# The two-Bessel shape function of Kresse and Joubert

## Premises and conventions

In the projector augmented-wave (PAW) method the all-electron density and the pseudo density of an atom differ by a density $\Delta n(\mathbf r)$ that vanishes outside the augmentation sphere. We put the origin at the nucleus, use Hartree atomic units, and take real spherical harmonics $Y_{LM}$ that are orthonormal on the unit sphere. The multipole moments of $\Delta n$ and the compensation charge $\hat n$ built from them are

$$Q_{LM}=\int r^L\,Y_{LM}(\hat{\mathbf r})\,\Delta n(\mathbf r)\,d^3r,\qquad \hat n(\mathbf r)=\sum_{LM}Q_{LM}\,g_L(r)\,Y_{LM}(\hat{\mathbf r}).$$

The shape functions $g_L$ are zero beyond a radius $r_c$ that does not exceed the radius of the augmentation sphere. By the orthonormality of the $Y_{LM}$, $\hat n$ has the same moments as $\Delta n$ if each shape function has unit multipole,

$$\int_0^{r_c} g_L(r)\,r^{L+2}\,dr=1. \tag{1}$$

The difference $\Delta n-\hat n$ is then confined to the sphere and has no multipole moments. By the multipole expansion of the Coulomb kernel, it produces no potential outside the sphere.

The compensation charge is to be represented by plane waves. The Rayleigh expansion of $e^{-i\mathbf q\cdot\mathbf r}$ in spherical Bessel functions $j_L$ gives

$$\int \hat n(\mathbf r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r=4\pi\sum_{LM}(-i)^L\,Q_{LM}\,Y_{LM}(\hat{\mathbf q})\,G_L(q),$$

with the radial transform

$$G_L(q)=\int_0^{r_c} g_L(r)\,j_L(qr)\,r^2\,dr. \tag{2}$$

We seek a shape that satisfies Eq. (1) and joins zero smoothly at $r_c$, and we shall find how fast its transform decays.

Three properties of $j_L$ are needed. First, $u(r)=j_L(qr)$ obeys the spherical Bessel equation

$$u''+\frac{2}{r}\,u'-\frac{L(L+1)}{r^2}\,u=-q^2u. \tag{3}$$

Second, the recurrence relations read

$$j_L'(z)=\frac{L}{z}\,j_L(z)-j_{L+1}(z),\qquad \frac{d}{dz}\left[z^{L+2}j_{L+1}(z)\right]=z^{L+2}j_L(z). \tag{4}$$

Third, $j_L(z)$ is $z^L$ times a power series in $z^2$, with leading term $z^L/(2L+1)!!$, and for large $z$ it equals $\sin(z-L\pi/2)/z+O(z^{-2})$.

## The ansatz and its coefficients

Let $z_1<z_2$ be the first two positive zeros of $j_L$, and put $q_i=z_i/r_c$. The dependence of these numbers, and of the coefficients below, on $L$ is left implicit. The two-Bessel shape function is

$$g_L(r)=a_1\,j_L(q_1r)+a_2\,j_L(q_2r),\qquad r\le r_c. \tag{5}$$

Each term $u_i(r)=j_L(q_ir)$ vanishes at $r_c$, so $g_L(r_c)=0$ for any coefficients. At the origin $g_LY_{LM}$ is the polynomial $r^LY_{LM}$ times a power series in $r^2$, and is therefore analytic in the Cartesian coordinates. The smoothness of $\hat n$ is thus decided at $r_c$, where all derivatives below are taken from the inside.

The two coefficients are fixed by $g_L'(r_c)=0$ and by Eq. (1). Define $s_i=j_{L+1}(z_i)$. At a zero of $j_L$ the first of Eqs. (4) gives $j_L'(z_i)=-s_i$, so that

$$u_i'(r_c)=-\frac{z_is_i}{r_c}. \tag{6}$$

Neither $s_i$ is zero: a solution of Eq. (3) whose value and slope both vanished at $r_c>0$ would vanish identically, by the uniqueness theorem for linear differential equations. The condition of zero slope is $a_1z_1s_1+a_2z_2s_2=0$. It is solved in terms of one constant $A$ by

$$a_1z_1s_1=A,\qquad a_2z_2s_2=-A. \tag{7}$$

The second of Eqs. (4) gives the multipole of each term,

$$\int_0^{r_c}j_L(q_ir)\,r^{L+2}\,dr=\frac{z_i^{L+2}\,j_{L+1}(z_i)}{q_i^{L+3}}=r_c^{L+3}\,\frac{s_i}{z_i}.$$

With Eq. (7), the normalization (1) becomes

$$A\,r_c^{L+3}\left(\frac1{z_1^2}-\frac1{z_2^2}\right)=1,\qquad\text{so}\qquad A=\frac{z_1^2z_2^2}{(z_2^2-z_1^2)\,r_c^{L+3}}. \tag{8}$$

Since $z_1\ne z_2$ and $s_i\neq0$, the coefficients exist and are unique for every $L$:

$$a_1=\frac{z_1z_2^2}{(z_2^2-z_1^2)\,s_1\,r_c^{L+3}},\qquad a_2=-\frac{z_2z_1^2}{(z_2^2-z_1^2)\,s_2\,r_c^{L+3}}. \tag{9}$$

The products $a_ir_c^{L+3}$ are pure numbers, independent of the radius:

| $L$ | $z_1$ | $z_2$ | $a_1r_c^{L+3}$ | $a_2r_c^{L+3}$ |
|---|---|---|---|---|
| 0 | 3.1416 | 6.2832 | 13.159 | 13.159 |
| 1 | 4.4934 | 7.7253 | 31.261 | 30.769 |
| 2 | 5.7635 | 9.0950 | 58.176 | 56.541 |

## Behaviour at the edge

Multiply Eq. (3) for $u_i$ by $a_i$ and add the two equations:

$$g_L''+\frac2r\,g_L'-\frac{L(L+1)}{r^2}\,g_L=-q_1^2a_1u_1-q_2^2a_2u_2. \tag{10}$$

At $r_c$ the right side vanishes because both $u_i$ do. On the left, $g_L$ and $g_L'$ vanish. Hence

$$g_L''(r_c)=0,$$

although no coefficient was spent on this condition.

The argument can be reversed, which explains the choice of wave numbers. Take Eq. (5) with any distinct positive $q_1,q_2$ and nonzero $a_1,a_2$, and demand $g_L=g_L'=g_L''=0$ at $r_c$. Equations (5) and (10) then require $a_1u_1+a_2u_2=0$ and $q_1^2a_1u_1+q_2^2a_2u_2=0$ at that radius. The determinant of this pair is $q_2^2-q_1^2\ne0$, so $u_1(r_c)=u_2(r_c)=0$. Both $q_ir_c$ must be zeros of $j_L$.

To find the first derivative that survives, differentiate Eq. (10) once and set $r=r_c$. Every term on the left except $g_L'''$ contains $g_L$, $g_L'$ or $g_L''$ and drops out. On the right, Eqs. (6) and (7) give $a_1u_1'=-A/r_c$ and $a_2u_2'=A/r_c$. With Eq. (8),

$$g_L'''(r_c)=\frac{A}{r_c}\,(q_1^2-q_2^2)=-\frac{z_1^2z_2^2}{r_c^{L+6}}. \tag{11}$$

This is not zero, and Taylor's theorem gives, for $r\to r_c$ from inside,

$$g_L(r)=\frac{z_1^2z_2^2}{6\,r_c^{L+6}}\,(r_c-r)^3+O\!\left((r_c-r)^4\right). \tag{12}$$

Continued by zero beyond $r_c$, the shape function has two continuous derivatives and a finite jump in the third.

## The radial transform

Let $v(r)=j_L(qr)$. Multiply Eq. (3) for $u_i$ by $r^2v$, multiply Eq. (3) for $v$ by $r^2u_i$, and subtract. The centrifugal terms cancel, leaving

$$\frac{d}{dr}\left[r^2\,(u_i'v-u_iv')\right]=(q^2-q_i^2)\,r^2u_iv.$$

Integrate from $0$ to $r_c$. The bracket vanishes at the origin, and at $r_c$ it reduces to $r_c^2\,u_i'(r_c)\,v(r_c)$. With the dimensionless wave number $k=qr_c$ and Eq. (6),

$$\int_0^{r_c}j_L(q_ir)\,j_L(qr)\,r^2\,dr=r_c^3\,\frac{z_is_i\,j_L(k)}{z_i^2-k^2},\qquad k\ne z_i.$$

Insert this into Eq. (2) and use Eq. (7):

$$G_L(q)=A\,r_c^3\,j_L(k)\left[\frac1{z_1^2-k^2}-\frac1{z_2^2-k^2}\right].$$

Each fraction decays as $k^{-2}$, but the condition of zero slope has given them opposite weights, so their leading terms cancel. Over a common denominator the numerator is $z_2^2-z_1^2$, which cancels the same factor in $A$. The result is

$$\boxed{\;G_L(q)=\frac{1}{r_c^{L}}\;\frac{j_L(k)}{\left(1-k^2/z_1^2\right)\left(1-k^2/z_2^2\right)},\qquad k=qr_c.\;} \tag{13}$$

For $q\to0$ this tends to $q^L/(2L+1)!!$, as Eqs. (1) and (2) require. The singularities at $k=z_i$ are removable, because $j_L$ has simple zeros there. With $j_L'(z_i)=-s_i$, l'Hôpital's rule gives

$$G_L(q_i)=\tfrac12\,a_i\,s_i^2\,r_c^3. \tag{14}$$

The denominator therefore removes the first two positive zeros of $j_L$, and the first positive zero of $G_L$ falls at the third.

For large $k$ the denominator approaches $k^4/(z_1^2z_2^2)$, and the asymptotic form of $j_L$ gives

$$G_L(q)=\frac{z_1^2z_2^2}{r_c^L}\,\frac{\sin(k-L\pi/2)}{k^5}+O(k^{-6}). \tag{15}$$

By Eq. (11) the leading term equals $-r_c\,g_L'''(r_c)\sin(qr_c-L\pi/2)/q^5$. The transform falls as $q^{-5}$, with an amplitude set by the jump in the third derivative. The steps leading to Eq. (15) hold for any two distinct positive zeros of $j_L$. Among all such pairs, the first two give the smallest amplitude $z_1^2z_2^2$.

## The monopole

For $L=0$ we have $j_0(z)=\sin z/z$, so $z_1=\pi$ and $z_2=2\pi$. From $j_1(z)=\sin z/z^2-\cos z/z$ follow $s_1=1/\pi$ and $s_2=-1/(2\pi)$. Equation (9) gives equal coefficients, $a_1=a_2=4\pi^2/(3r_c^3)$. With $x=\pi r/r_c$,

$$g_0(r)=\frac{4\pi}{3r_c^2}\,\frac{\sin x+\frac12\sin2x}{r}=\frac{4\pi^2}{3r_c^3}\,\frac{\sin x}{x}\,(1+\cos x). \tag{16}$$

The second form shows that $g_0$ is positive for $r<r_c$. It also displays the cubic zero at $x=\pi$ as the product of a simple zero of $\sin x$ and a double zero of $1+\cos x$. Equations (13) and (14) become

$$G_0(q)=\frac{4\pi^4\sin k}{k\,(\pi^2-k^2)(4\pi^2-k^2)},\qquad G_0(q_1)=\frac23,\qquad G_0(q_2)=\frac16. \tag{17}$$

Expanding $j_0$ in Eq. (2) gives $G_0=1-q^2\langle r^2\rangle_g/6+O(q^4)$, where $\langle r^2\rangle_g=\int_0^{r_c} g_0\,r^4\,dr$. In the expansion of Eq. (17) the coefficient of $k^2$ is $-1/6+1/\pi^2+1/(4\pi^2)$. Equating the two gives

$$\langle r^2\rangle_g=\left(1-\frac{15}{2\pi^2}\right)r_c^2. \tag{18}$$

## Comparison with the squared-sinc shape

The squared-sinc monopole of the same radius is

$$h(r)=\frac{2\pi^2}{r_c^3}\left(\frac{\sin x}{x}\right)^2=\frac{2\sin^2x}{r_c\,r^2},\qquad r\le r_c,$$

and zero beyond. It satisfies Eq. (1) because $\sin^2x$ averages to $1/2$ over the interval. Its zero at $r_c$ is double, so its second derivative jumps there. With $t=r/r_c$, its mean square radius is

$$\langle r^2\rangle_h=2r_c^2\int_0^1t^2\sin^2(\pi t)\,dt=\left(\frac13-\frac1{2\pi^2}\right)r_c^2. \tag{19}$$

This exceeds Eq. (18) by $(7/\pi^2-2/3)\,r_c^2$, which is positive. The two-Bessel charge is the more compact, and its transform falls more slowly near $q=0$.

The radial transform of $h$ is

$$H(q)=\frac1k\int_0^1f(t)\sin(kt)\,dt,\qquad f(t)=\frac{2\sin^2(\pi t)}{t}.$$

Write $2\sin^2\pi t=1-\cos2\pi t$ and turn the product of cosine and sine into a sum. In terms of the sine integral $\operatorname{Si}(y)=\int_0^y(\sin w/w)\,dw$,

$$H(q)=\frac1k\left[\operatorname{Si}(k)-\tfrac12\operatorname{Si}(k+2\pi)-\tfrac12\operatorname{Si}(k-2\pi)\right]. \tag{20}$$

The behaviour at large $k$ follows from repeated integration by parts, which is allowed because $f$ is analytic:

$$\int_0^1f\sin kt\,dt=\left[-\frac{f\cos kt}{k}+\frac{f'\sin kt}{k^2}+\frac{f''\cos kt}{k^3}\right]_0^1+O(k^{-4}).$$

The function $f$ is odd, so $f(0)=f''(0)=0$ and the lower limit contributes nothing. At the upper limit $f(1)=f'(1)=0$ and $f''(1)=4\pi^2$. Hence

$$H(q)=\frac{4\pi^2\cos k}{k^4}+O(k^{-5}),\qquad G_0(q)=\frac{4\pi^4\sin k}{k^5}+O(k^{-7}), \tag{21}$$

where the second relation comes from Eq. (17). The two-Bessel shape gains one power of $k$ and has a prefactor larger by $\pi^2$. The envelopes of the two leading terms cross at $k=\pi^2$.

The plot below shows the exact transforms (17) and (20), multiplied by $k^4$ to bring out their tails, as functions of $k=qr_c$, in which form they do not depend on the radius. The two-Bessel curve has the higher central lobe, which ends at $k=3\pi$, but its later oscillations die away, asymptotically as $1/k$. The squared-sinc curve keeps oscillating, with an amplitude that tends to the constant $4\pi^2$ marked by the horizontal lines.

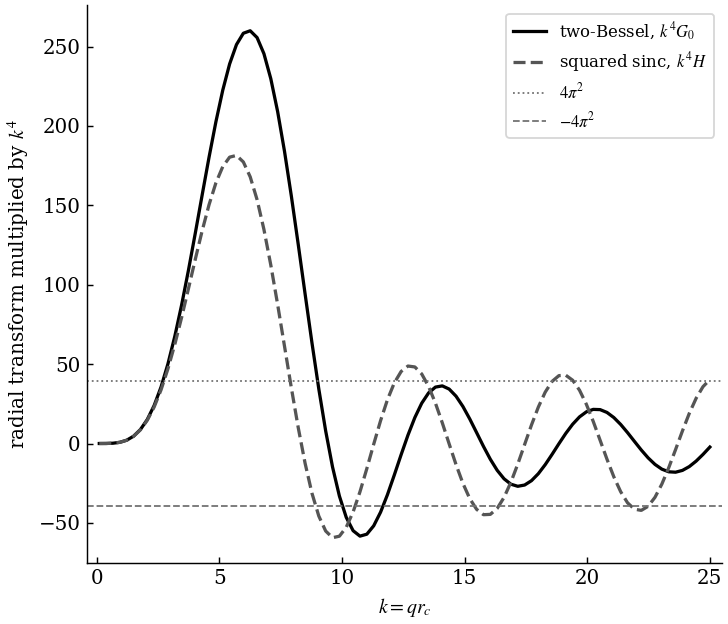

## Self-energy lost at a cutoff

As a measure of what a plane-wave cutoff discards, take the Coulomb self-energy of an isolated unit compensation charge. Its density is $g_0/4\pi$ and its Fourier transform is $G_0$, so by Parseval's theorem

$$E_g=\frac12\int\frac{d^3q}{(2\pi)^3}\,\frac{4\pi}{q^2}\,G_0^2=\frac1\pi\int_0^\infty G_0^2\,dq. \tag{22}$$

This energy can be evaluated in real space. Inside the sphere the potential is $V=1/r_c+\sum_ia_i\,j_0(q_ir)/q_i^2$: by Eq. (3) this solves $\nabla^2V=-g_0$, it is regular at the origin, and it takes the value $1/r_c$ of a unit charge at the edge. With Eqs. (1), (2) and (17),

$$E_g=\frac12\int_0^{r_c}g_0V\,r^2\,dr=\frac12\left[\frac1{r_c}+\sum_i\frac{a_i\,G_0(q_i)}{q_i^2}\right]=\frac1{2r_c}\left(1+\frac89+\frac1{18}\right)=\frac{35}{36\,r_c}.$$

The self-energy $E_h$ of the squared-sinc shape is Eq. (22) with $H$ in place of $G_0$. Discarding all wave vectors with $q>q_{\max}$ lowers the two energies by

$$\Delta E_g=\frac1\pi\int_{q_{\max}}^\infty G_0^2\,dq,\qquad \Delta E_h=\frac1\pi\int_{q_{\max}}^\infty H^2\,dq. \tag{23}$$

Put $K=q_{\max}r_c$, insert Eq. (21), and write $\sin^2k$ and $\cos^2k$ as $(1\mp\cos2k)/2$. One integration by parts shows that the oscillating terms are smaller by a factor of order $1/K$. Up to relative corrections of that order,

$$\Delta E_g\simeq\frac{8\pi^7}{9\,r_cK^9},\qquad \Delta E_h\simeq\frac{8\pi^3}{7\,r_cK^7},\qquad \frac{\Delta E_g}{\Delta E_h}\simeq\frac{7\pi^4}{9K^2}. \tag{24}$$

For a monopole of any other charge, all these energies are multiplied by the square of the charge.

## Numerical illustration: silicon

Take a silicon atom with the compensation radius $r_c=1.9$ bohr. The element enters the formulas through this radius alone. Equations (18) and (19) give root-mean-square radii of 0.931 bohr for the two-Bessel shape and 1.01 bohr for the squared-sinc shape. The self-energies of a unit charge are $E_g=13.9$ eV and $E_h=12.8$ eV. The envelopes of the leading terms in Eq. (21) cross at $q=5.19$ bohr$^{-1}$.

The table lists the losses (23) for a unit charge. They are computed from Eqs. (17) and (20) by quadrature up to $k=100$, with Eq. (24) for the remainder of each integral. Above the highest cutoff, $H$ is evaluated in the quadrature from the integration by parts that led to Eq. (21), continued through order $k^{-11}$. The second column is the kinetic energy of a plane wave at the cutoff of the density.

| $q_{\max}$ (bohr$^{-1}$) | $q_{\max}^2/2$ (eV) | $K$ | $\Delta E_g$ (meV) | $\Delta E_h$ (meV) | $\Delta E_g/\Delta E_h$ |
|---|---|---|---|---|---|
| 4 | 218 | 7.60 | 6.09 | 0.721 | 8.44 |
| 6 | 490 | 11.4 | 0.0208 | 0.0298 | 0.699 |
| 8 | 871 | 15.2 | 9.13 × 10⁻⁴ | 0.00419 | 0.218 |
| 12 | 1959 | 22.8 | 3.24 × 10⁻⁵ | 1.50 × 10⁻⁴ | 0.216 |
| 16 | 3483 | 30.4 | 1.67 × 10⁻⁶ | 2.41 × 10⁻⁵ | 0.0690 |

The lowest cutoff lies inside the central lobe of $G_0$, which ends at $q=3\pi/r_c=4.96$ bohr$^{-1}$, and there the squared-sinc shape loses less energy. At the four higher cutoffs the two-Bessel shape loses less. At the highest, the ratio of the losses is 0.0690, while the leading term in Eq. (24) gives 0.0820. Beyond it the ratio tends to zero as $K^{-2}$, the consequence of the cubic zero of $g_0$ at $r_c$ against the quadratic zero of $h$.